\section*{Size of minimum deposition velocity: the assumption that settling and diffusion add}

\subsection*{Statement}

The deposition velocity $v_d$ is the particle flux to a surface divided by the concentration far from it. Let $v_s$ be the settling velocity of spheres of diameter $d$, and $v_D$ the deposition velocity they would have without gravity. With $u=\ln d$, the diameter being measured in any fixed unit, define
\begin{equation}
r=\frac{v_s}{v_D},\qquad p=\frac{\mathrm{d}\ln v_s}{\mathrm{d}u},\qquad q=-\frac{\mathrm{d}\ln v_D}{\mathrm{d}u}.
\label{eq:def}
\end{equation}
If $v_d$ is set equal to the sum $v_0=v_s+v_D$, its minimum lies at the diameter $d_0$ where $r$ takes the value
\begin{equation}
r_0=\frac{q}{p}.
\label{eq:rule}
\end{equation}
When $v_D$ varies as $D^{2/3}$, with $D$ the particle diffusivity, $r_0$ is $1/3$ for continuum drag and $4/3$ for free-molecular drag.

The assumption examined here is the addition of the two velocities. Under the premises listed below, the transport equation gives
\begin{equation}
v_d=v_D F(r),\qquad \frac{1}{F(r)}=\int_0^\infty e^{-rt-\gamma^3t^3}\,\mathrm{d}t,\qquad \gamma=\Gamma(4/3).
\label{eq:F}
\end{equation}
The coupling term $G(r)=1+r-F(r)$ is positive for $r>0$, so the sum overestimates $v_d$. To first order in $G$, the position and depth of the minimum are
\begin{equation}
\ln\frac{d_{\min}}{d_0}=\frac{h}{N},\qquad \frac{v_{\min}}{v_0(d_0)}=\frac{F(r_0)}{1+r_0},
\label{eq:first}
\end{equation}
where, with a prime denoting the derivative with respect to $r$,
\begin{equation}
h=F(r_0)-(1+r_0)F'(r_0),\qquad N=\left.\frac{\mathrm{d}}{\mathrm{d}u}\ln\frac{pr}{q}\right|_{d_0}.
\label{eq:hN}
\end{equation}
For constant exponents $N=p+q$, and the corrected rule is $r=(q/p)\,e^{h}$. In the model of tungsten particles in atmospheric nitrogen specified in the last section, this first correction raises the diameter of the minimum by $8.5$\,\% and lowers the minimum velocity by $18$\,\%.

\subsection*{Premises}

The surface is horizontal, faces upward and absorbs every particle that reaches it. The gas is isothermal and incompressible, and its vertical velocity at height $z$ is taken as $-az^2$ with constant $a>0$, the leading form of a stagnation flow at a wall without slip. The particles are dilute, and their concentration $n(z)$ is steady and laterally uniform. In the transport equation they are points without inertia, moved by the gas, by Brownian diffusion and by their weight; buoyancy is omitted.

The mobility $B$, the drift velocity per unit force, is modelled as the sum of the Stokes mobility $1/(3\pi\eta d)$ and the Epstein mobility for diffuse reflection, $3/[\pi(1+\pi/8)\rho_g\bar c\,d^2]$:
\begin{equation}
B=\frac{1+\ell/d}{3\pi\eta d},\qquad \ell=\frac{9\eta}{(1+\pi/8)\rho_g\bar c}.
\label{eq:B}
\end{equation}
Here $\eta$ is the viscosity. For an ideal gas of molecular mass $m$ at pressure $P$ and temperature $T$, the density is $\rho_g=Pm/(k_BT)$ and the mean molecular speed is $\bar c=\sqrt{8k_BT/(\pi m)}$. With particle density $\rho_p$ and gravitational acceleration $g$, the force balance and the Einstein relation give
\begin{equation}
v_s=\frac{\pi}{6}\rho_p g d^3B,\qquad D=k_BTB.
\label{eq:vs}
\end{equation}

\subsection*{Where the assumption enters}

The concentration obeys
\begin{equation}
D\frac{\mathrm{d}^2n}{\mathrm{d}z^2}+(az^2+v_s)\frac{\mathrm{d}n}{\mathrm{d}z}=0,\qquad n(0)=0,\qquad n(\infty)=n_\infty.
\label{eq:transport}
\end{equation}
One integration shows that $\mathrm{d}n/\mathrm{d}z$ is proportional to $\exp[-(v_sz+az^3/3)/D]$. Since $n(0)=0$, the flux to the wall is $D\,\mathrm{d}n/\mathrm{d}z$ at $z=0$, and a second integration gives
\begin{equation}
\frac{D}{v_d}=\int_0^\infty\exp\left(-\frac{v_sz+az^3/3}{D}\right)\mathrm{d}z.
\label{eq:integral}
\end{equation}
Setting $v_s=0$ yields
\begin{equation}
v_D=\frac{1}{\gamma}\left(\frac{aD^2}{3}\right)^{1/3},
\label{eq:vD}
\end{equation}
and the substitution $t=zv_D/D$ turns Eq.~\eqref{eq:integral} into Eq.~\eqref{eq:F}.

The weight $e^{-\gamma^3t^3}$ in that integral has unit area. Replacing it by $e^{-t}$, which has the same area, gives $F=1+r$ and hence $v_d=v_s+v_D$. This replacement is the assumption.

Its sign follows from the difference $\Delta(t)=e^{-\gamma^3t^3}-e^{-t}$, which has zero integral and changes sign once, from positive to negative, at $t_c=\gamma^{-3/2}$. For $r>0$,
\begin{equation}
\frac{1}{F}-\frac{1}{1+r}=\int_0^\infty\Delta(t)\left(e^{-rt}-e^{-rt_c}\right)\mathrm{d}t>0,
\label{eq:sign}
\end{equation}
because the two factors have the same sign. Thus $G>0$. Differentiation of Eq.~\eqref{eq:F} gives
\begin{equation}
F'(r)=F^2\int_0^\infty t\,e^{-rt-\gamma^3t^3}\,\mathrm{d}t,\qquad F'(0)=\frac{\Gamma(2/3)}{3\gamma^2}=0.566.
\label{eq:slope}
\end{equation}
Weak settling therefore adds $0.566\,v_s$ to the deposition velocity, where the sum adds the whole of $v_s$.

\subsection*{Proof of the first correction}

Put $s=\ell/(\ell+d)$. Equation~\eqref{eq:B} gives $\mathrm{d}\ln B/\mathrm{d}u=-(1+s)$, so Eqs.~\eqref{eq:vs} and \eqref{eq:vD} give
\begin{equation}
p=2-s,\qquad q=\tfrac{2}{3}(1+s).
\label{eq:pq}
\end{equation}
The slope of the sum is
\begin{equation}
\frac{\mathrm{d}v_0}{\mathrm{d}u}=pv_s-qv_D=qv_D\left(\frac{pr}{q}-1\right).
\label{eq:v0slope}
\end{equation}
It vanishes at $r=q/p$, which proves Eq.~\eqref{eq:rule}; continuum drag is the limit $s=0$ and free-molecular drag the limit $s=1$. Differentiating again at $d_0$, where the bracket is zero, gives the curvature $qv_DN$. From $\mathrm{d}\ln r/\mathrm{d}u=p+q$ and $\mathrm{d}s/\mathrm{d}u=-s(1-s)$,
\begin{equation}
N=p+q+\frac{3s(1-s)}{(2-s)(1+s)}>0,
\label{eq:N}
\end{equation}
so the stationary point is a minimum.

Now restore the coupling with a parameter $\varepsilon$,
\begin{equation}
v_\varepsilon=v_0-\varepsilon\,v_DG(r),
\label{eq:eps}
\end{equation}
so that $\varepsilon=0$ is the sum and $\varepsilon=1$ is Eq.~\eqref{eq:F}. At $d_0$, where $(p+q)r_0=q(1+r_0)$,
\begin{equation}
\frac{\mathrm{d}(v_DG)}{\mathrm{d}u}=v_D\left[(p+q)r_0G'-qG\right]=qv_D\left[(1+r_0)G'-G\right]=qv_Dh.
\label{eq:force}
\end{equation}
The condition $\mathrm{d}v_\varepsilon/\mathrm{d}u=0$, expanded to first order in $\varepsilon$ and in the displacement $\delta u$, reads $qv_D(N\,\delta u-\varepsilon h)=0$. Hence $\delta u=\varepsilon h/N$, and $\ln r$ changes by $(p+q)\,\delta u$. Because $v_0$ is stationary at $d_0$, the displacement affects the minimum value in second order; the first-order value is $v_0-\varepsilon v_DG$ taken at $d_0$. Setting $\varepsilon=1$ proves Eq.~\eqref{eq:first}.

The coefficient $h$ equals $-(1+r)^2\,\mathrm{d}[F/(1+r)]/\mathrm{d}r$ at $r_0$. The value of the ratio $v_d/v_0=F/(1+r)$ thus sets the change in depth, and its slope sets the change in position.

\subsection*{The minimum without expansion}

The remainder left by the first correction is found by differentiating Eq.~\eqref{eq:F} directly. The slope $\mathrm{d}v_d/\mathrm{d}u=v_D[(p+q)rF'-qF]$ vanishes where
\begin{equation}
\frac{rF'(r)}{F(r)}=\frac{q}{p+q}.
\label{eq:full}
\end{equation}
The left side is the mean of $\xi=rt$ under the weight $\exp(-\xi-\gamma^3\xi^3/r^3)$ on $\xi>0$. Its derivative with respect to $r$ is the covariance of $\xi$ with the increasing function $3\gamma^3\xi^3/r^4$, which is positive. The left side therefore rises from 0 to 1 as $d$ grows, while the right side lies between $1/4$ and $4/7$ and does not rise. There is a single root, and it is the minimum of $v_d$.

\subsection*{Size of the correction for tungsten particles in nitrogen}

Take nitrogen with $m=28$~amu at $P=101.325$~kPa and $T=300$~K, and $g=9.81$~m\,s$^{-2}$. The model has an assumed viscosity $\eta=1.8 \times 10^{-5}$~Pa\,s, an assumed flow coefficient $a=500$~m$^{-1}$\,s$^{-1}$, and spheres that stand for tungsten through an assumed density $\rho_p=19$~g\,cm$^{-3}$. The results are those of this model.

Equation~\eqref{eq:B} gives $\ell=215$~nm. The sum has its minimum at $d_0=59.1$~nm, where $v_0=18.8$~$\mu$m/s. There $s=0.784$, so the drag lies between its two limits, with $p=1.22$, $q=1.19$ and $N=2.64$. Quadrature gives $F(r_0)=1.630$ and $F'(r_0)=0.7154$.

The table compares the first correction, Eq.~\eqref{eq:first}, with the full solution of Eq.~\eqref{eq:full}. The two limiting columns are independent of the assumed parameters.

\begin{center}
\begin{tabular}{lccc}
\hline
 & Continuum & Model & Free-molecular \\
\hline
$r_0=q/p$ & $1/3$ & $0.978$ & $4/3$ \\
$h$ & $0.369$ & $0.215$ & $0.122$ \\
$r$ at the minimum, first order & $0.482$ & $1.190$ & $1.506$ \\
$r$ at the minimum, full & $0.504$ & $1.174$ & $1.477$ \\
$d_{\min}/d_0$, first order & $1.149$ & $1.085$ & $1.054$ \\
$d_{\min}/d_0$, full & $1.168$ & $1.079$ & $1.045$ \\
$v_{\min}/v_0(d_0)$, first order & $0.899$ & $0.824$ & $0.811$ \\
$v_{\min}/v_0(d_0)$, full & $0.884$ & $0.819$ & $0.809$ \\
\hline
\end{tabular}
\end{center}

In all three cases the coupling moves the minimum to a larger diameter and a lower velocity. For the model, the first correction gives $d_{\min}=64.1$~nm and $v_{\min}=15.5$~$\mu$m/s, and the full solution gives $63.7$~nm and $15.4$~$\mu$m/s. The first-order values differ from the full ones by $0.6$\,\% in diameter and $0.6$\,\% in velocity. At the full minimum the ratio $v_s/v_D$ is $1.17$, against $0.978$ at the minimum of the sum.

The plot below shows the full solution $v_d=v_DF(r)$, the sum $v_0$ and its two terms against the diameter, for the model with $\rho_p=19$~g\,cm$^{-3}$ and $a=500$~m$^{-1}$\,s$^{-1}$ in nitrogen at $300$~K and $101.325$~kPa. Both $v_d$ and $v_0$ approach $v_D$ for small particles and $v_s$ for large ones, but the sum lies above the full solution throughout, and the relative gap is widest where the two terms are comparable. The vertical lines mark the minimum of the sum at $59.1$~nm and that of the full solution at $63.7$~nm.

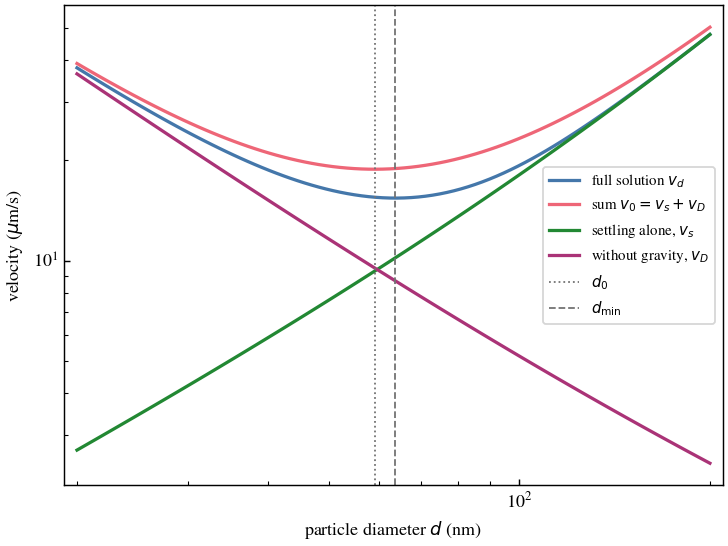

